# Corresponding orbitals and the generalised Slater–Condon rules

Two Slater determinants built from different orbital sets are linked by a matrix of orbital overlaps. We make that matrix diagonal, derive the overlap and the Hamiltonian matrix element of the determinants, and apply the result to the unrestricted Hartree–Fock (UHF) orbitals of a model of stretched H₂.

## 1. Premises and notation

**Determinants.** $A$ and $B$ are normalised $N$-electron determinants,

$$A=[a_1,\dots,a_N]=\frac{1}{\sqrt{N!}}\det\big(a_k(x_n)\big),\qquad B=[b_1,\dots,b_N],$$

where $x_n$ holds the position and spin of electron $n$. The spin orbitals may be complex.

**Overlaps.** Each set is orthonormal within itself, $\langle a_k|a_l\rangle=\langle b_k|b_l\rangle=\delta_{kl}$. No condition is placed on the overlaps between the sets,

$$S_{kl}=\langle a_k|b_l\rangle .$$

**Operator.** The Hamiltonian has a one-electron and a two-electron part,

$$\hat H=\hat F+\hat G,\qquad \hat F=\sum_i \hat h(i),\qquad \hat G=\sum_{i<j}\hat g(i,j),$$

with $\hat g(i,j)=\hat g(j,i)$. All integrals are taken to be finite. Two-electron integrals are in physicists' order:

$$\langle pq|rs\rangle=\iint p^*(x_1)\,q^*(x_2)\,\hat g(1,2)\,r(x_1)\,s(x_2)\,dx_1dx_2,$$

$$\langle pq\Vert rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle .$$

## 2. Reduction to one sum over permutations

The antisymmetriser $\hat{\mathcal A}=(1/N!)\sum_P \operatorname{sgn}(P)\,\hat P$ is Hermitian and satisfies $\hat{\mathcal A}^2=\hat{\mathcal A}$. In terms of it, $A=\sqrt{N!}\,\hat{\mathcal A}\,a_1(x_1)\cdots a_N(x_N)$, and likewise for $B$.

An operator $\hat O$ that is symmetric in the electrons commutes with every permutation, so $\hat{\mathcal A}\hat O\hat{\mathcal A}=\hat O\hat{\mathcal A}$. The two factors $\sqrt{N!}$ cancel the $1/N!$ of the remaining antisymmetriser, which leaves

$$\langle A|\hat O|B\rangle=\sum_P \operatorname{sgn}(P)\,\langle a_1\cdots a_N|\hat O|b_{P(1)}\cdots b_{P(N)}\rangle . \tag{1}$$

The bra and ket on the right are plain orbital products, with electron $k$ in the $k$-th position. For $\hat O=1$ each term factorises, and the sum is the Leibniz formula for a determinant:

$$\langle A|B\rangle=\sum_P \operatorname{sgn}(P)\prod_k S_{k,P(k)}=\det S . \tag{2}$$

## 3. Pairing the orbitals

By the singular value theorem, for any square complex matrix $S$ there are unitary matrices $U$ and $V$ such that

$$U^\dagger S V=\operatorname{diag}(d_1,\dots,d_N),\qquad d_i\ge 0 .$$

Define the **corresponding orbitals**

$$\tilde a_i=\sum_k a_kU_{ki},\qquad \tilde b_j=\sum_l b_lV_{lj}.$$

Their mutual overlaps are

$$\langle\tilde a_i|\tilde b_j\rangle=\sum_{kl}U_{ki}^*S_{kl}V_{lj}=d_i\,\delta_{ij}. \tag{3}$$

Each $\tilde a_i$ is therefore orthogonal to every $\tilde b_j$ with $j\ne i$. Unitary transformations keep each set orthonormal, so the Cauchy–Schwarz inequality gives

$$0\le d_i\le\Vert\tilde a_i\Vert\,\Vert\tilde b_i\Vert=1 .$$

The matrix of values $\tilde a_i(x_n)$ is the matrix $a_k(x_n)$ multiplied by $U$. By the product rule for determinants, the transformed wavefunctions are $\tilde A=(\det U)\,A$ and $\tilde B=(\det V)\,B$. Both factors have modulus one, so $A=(\det U)^*\tilde A$ and $B=(\det V)^*\tilde B$. Forming the bra conjugates the first factor:

$$\langle A|\hat O|B\rangle=\eta\,\langle\tilde A|\hat O|\tilde B\rangle,\qquad \eta=\det U\,(\det V)^*,\qquad |\eta|=1 . \tag{4}$$

The left side does not depend on $U$ or $V$, so any valid decomposition may be used, provided that its own phase $\eta$ is kept. Equations (2) to (4) give the overlap

$$\langle A|B\rangle=\eta\prod_i d_i . \tag{5}$$

## 4. One- and two-electron elements

Apply (1) to $\tilde A$ and $\tilde B$. An electron $k$ on which the operator does not act contributes the factor $\langle\tilde a_k|\tilde b_{P(k)}\rangle$. By (3), this equals $d_k$ if $P(k)=k$ and vanishes otherwise. We abbreviate

$$h_i=\langle\tilde a_i|\hat h|\tilde b_i\rangle,\qquad g_{ij}=\langle\tilde a_i\tilde a_j\Vert\tilde b_i\tilde b_j\rangle .$$

**One-electron part.** For the term $\hat h(i)$, a contributing permutation must fix every $k\ne i$. It then fixes $i$ as well and is the identity. Summing over $i$ and using (4),

$$\langle A|\hat F|B\rangle=\eta\sum_i h_i\prod_{k\ne i}d_k . \tag{6}$$

**Two-electron part.** For the term $\hat g(i,j)$, a contributing permutation must fix every $k$ other than $i$ and $j$. Two permutations do so. The identity gives $\langle\tilde a_i\tilde a_j|\tilde b_i\tilde b_j\rangle$, and the transposition of $i$ and $j$, which is odd, gives $-\langle\tilde a_i\tilde a_j|\tilde b_j\tilde b_i\rangle$. Both carry the same overlap factors, so

$$\langle A|\hat G|B\rangle=\eta\sum_{i<j}g_{ij}\prod_{k\ne i,j}d_k . \tag{7}$$

An empty product equals one. No division was used, so (6) and (7) hold whether or not some $d_k$ vanish.

## 5. The generalised rules

Let $m=N-\operatorname{rank}S$ be the number of vanishing singular values, and let $\Delta$ be the product of the nonzero ones. Number the pairs so that the zeros come first. This permutes the columns of $U$ and $V$ in the same way and leaves $\eta$ unchanged.

A term in (6) or (7) vanishes unless every zero is left out of its product. A term of (6) leaves out one index and a term of (7) leaves out two, which gives four cases.

**No zero.** The products are $\Delta/d_i$ and $\Delta/(d_id_j)$:

$$\langle A|\hat H|B\rangle=\eta\Delta\left(\sum_i\frac{h_i}{d_i}+\sum_{i<j}\frac{g_{ij}}{d_id_j}\right). \tag{8}$$

**One zero, $d_1=0$.** The surviving terms are those that contain pair 1:

$$\langle A|\hat H|B\rangle=\eta\Delta\left(h_1+\sum_{j>1}\frac{g_{1j}}{d_j}\right). \tag{9}$$

**Two zeros, $d_1=d_2=0$.** Every product in (6) contains a zero, and the term of (7) with $i=1$, $j=2$ is the one that remains:

$$\langle A|\hat H|B\rangle=\eta\Delta\,\langle\tilde a_1\tilde a_2\Vert\tilde b_1\tilde b_2\rangle . \tag{10}$$

**More than two zeros.** Every product in both sums contains a zero:

$$\langle A|\hat H|B\rangle=0 . \tag{11}$$

By (5), the overlap is $\eta\Delta$ for $m=0$ and zero for $m\ge1$.

Suppose that both determinants draw their orbitals from one common orthonormal set, with shared orbitals in matching positions. Then $S$ is already diagonal, with ones for the shared orbitals and zeros for the rest. Hence $\eta=\Delta=1$, $m$ counts the orbitals that differ, and (8) to (11) become the ordinary Slater–Condon rules.

## 6. Illustration: H₂ beyond the Coulson–Fischer point

### Model

Take two real orthonormal spatial orbitals, $L$ and $R$, one on each atom. The Hamiltonian is spin-free, with zero site energies, a hopping element $-t$ and an on-site repulsion $U_0$, where $t,U_0>0$. All other two-electron integrals are set to zero and the nuclear repulsion is left out. For real orbitals $p=p_LL+p_RR$ this means

$$h_{pq}=\langle p|\hat h|q\rangle=-t\,(p_Lq_R+p_Rq_L),$$

$$\langle pq|rs\rangle=U_0\,(p_Lq_Lr_Ls_L+p_Rq_Rr_Rs_R).$$

Stretching the bond is represented by lowering $t$ at fixed $U_0$.

### UHF solution

Write $A=[a\alpha,b\beta]$ with real spatial orbitals

$$a=\cos\varphi\,L+\sin\varphi\,R,\qquad b=\sin\varphi'\,L+\cos\varphi'\,R .$$

Use (8) with $A$ as both bra and ket. The exchange integral vanishes by spin orthogonality, so

$$E(\varphi,\varphi')=h_{aa}+h_{bb}+\langle ab|ab\rangle=-t(\sin2\varphi+\sin2\varphi')+\tfrac12U_0(1-\cos2\varphi\cos2\varphi').$$

This exceeds the mean of $E(\varphi,\varphi)$ and $E(\varphi',\varphi')$ by $\tfrac14U_0(\cos2\varphi-\cos2\varphi')^2\ge0$, so the minimum is attained with $\varphi'=\varphi$. The $\alpha$ and $\beta$ spatial orbitals then have the overlap $d=\langle a|b\rangle=\sin2\varphi$, and

$$E=-2td+\tfrac12U_0d^2 .$$

For $U_0\le2t$ the minimum over $|d|\le1$ lies at $d=1$, the restricted solution $a=b$. Beyond the Coulson–Fischer point $U_0=2t$ it lies at

$$d=\frac{2t}{U_0}<1,\qquad E_{\mathrm{UHF}}=-\frac{2t^2}{U_0},$$

and we choose $0<\varphi<\pi/4$.

### Spin

Let $B=[b\alpha,a\beta]$ be the spin-flipped partner of $A$, which has the same energy. The overlap matrix of their spin orbitals is $\operatorname{diag}(d,d)$. The orbitals are thus already paired, $\eta=1$, and (5) gives $\langle A|B\rangle=d^2$.

The operator $\hat P_\sigma$ that exchanges the two spins has eigenvalue $+1$ on triplets and $-1$ on singlets. In units of $\hbar^2$, the squared total spin is therefore $\hat S^2=1+\hat P_\sigma$. Since $\hat P_\sigma A=[a\beta,b\alpha]=-B$, we have $\hat S^2A=A-B$ and

$$\langle A|\hat S^2|A\rangle=1-d^2 . \tag{12}$$

In the same way $\hat S^2B=B-A$, so $A+B$ is a singlet and $A-B$ is a triplet.

### Numbers

Take the assumed model parameters $t$ = 2 eV and $U_0$ = 10 eV, which satisfy $U_0>2t$. All values below belong to this model. The orbital coefficients are $\cos\varphi$ = 0.979 and $\sin\varphi$ = 0.204. They give $d$ = 0.400, $\langle A|B\rangle$ = 0.160, $\langle\hat S^2\rangle$ = 0.840 and $E_{\mathrm{UHF}}$ = −0.800 eV.

To reach the cases with zeros, introduce $a_\perp=-\sin\varphi\,L+\cos\varphi\,R$ and $b_\perp=\cos\varphi\,L-\sin\varphi\,R$, orthogonal to $a$ and $b$ respectively. Each ket in the table has a diagonal overlap matrix with $A$, so $\eta=1$, and its exchange integral vanishes by spin orthogonality.

| Ket | $(d_1,d_2)$ | Rule | Element of $\hat H$ with $A$ | Value (eV) |
|---|---|---|---|---|
| $B=[b\alpha,a\beta]$ | $(d,d)$ | (8) | $2d\,h_{ab}+\langle ab\vert ba\rangle=-2td+\tfrac12U_0d^2$ | −0.800 |
| $[a_\perp\alpha,a\beta]$ | $(0,d)$ | (9) | $d\,h_{aa_\perp}+\langle ab\vert a_\perp a\rangle=-td\sqrt{1-d^2}$ | −0.733 |
| $[a_\perp\alpha,b_\perp\beta]$ | $(0,0)$ | (10) | $\langle ab\vert a_\perp b_\perp\rangle=-\tfrac12U_0d^2$ | −0.800 |

The first row shows that $\langle A|\hat H|B\rangle=E_{\mathrm{UHF}}$ in this model. The energies of $A\pm B$ are

$$E_\pm=\frac{E_{\mathrm{UHF}}\pm\langle A|\hat H|B\rangle}{1\pm d^2},\qquad E_+=\frac{U_0d^2-4td}{1+d^2},\qquad E_-=0 . \tag{13}$$

The singlet energy can be checked without the rules. The spatial factor of $A+B$ is $ab+ba=(LR+RL)+d\,(LL+RR)$. In the orthonormal basis $(LR+RL)/\sqrt2$, $(LL+RR)/\sqrt2$, the Hamiltonian is

$$\begin{pmatrix}0&-2t\\-2t&U_0\end{pmatrix},$$

and its Rayleigh quotient for the vector $(1,d)$ reproduces $E_+$. The lower eigenvalue of this matrix is $E_0=\tfrac12U_0-\sqrt{\tfrac14U_0^2+4t^2}$.

With the assumed parameters, $E_+$ = −1.38 eV and $E_0$ = −1.40 eV. Mixing the two nonorthogonal UHF determinants thus takes $\langle\hat S^2\rangle$ from 0.840 to zero and lowers the energy by 0.579 eV, which is 96% of the gap between $E_{\mathrm{UHF}}$ and $E_0$.

The plot below shows $E_{\mathrm{UHF}}$, $E_+$ and $E_0$ against $t$ at fixed $U_0$ = 10 eV, from the separated atoms up to the Coulson–Fischer point at $t$ = 5.0 eV. For the stretched bond, at small $t$, the singlet energy $E_+$ follows $E_0$ closely, while $E_{\mathrm{UHF}}$ reaches only about half of that depth. At the Coulson–Fischer point $a=b$, so $A$ and $B$ coincide and mixing gains nothing: $E_+$ meets $E_{\mathrm{UHF}}$, and both lie above $E_0$.

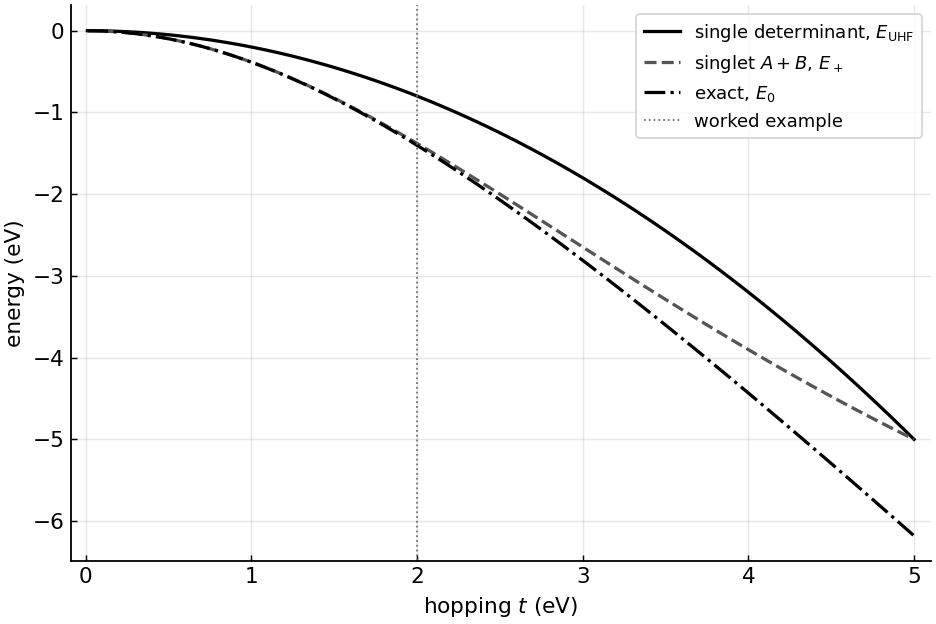

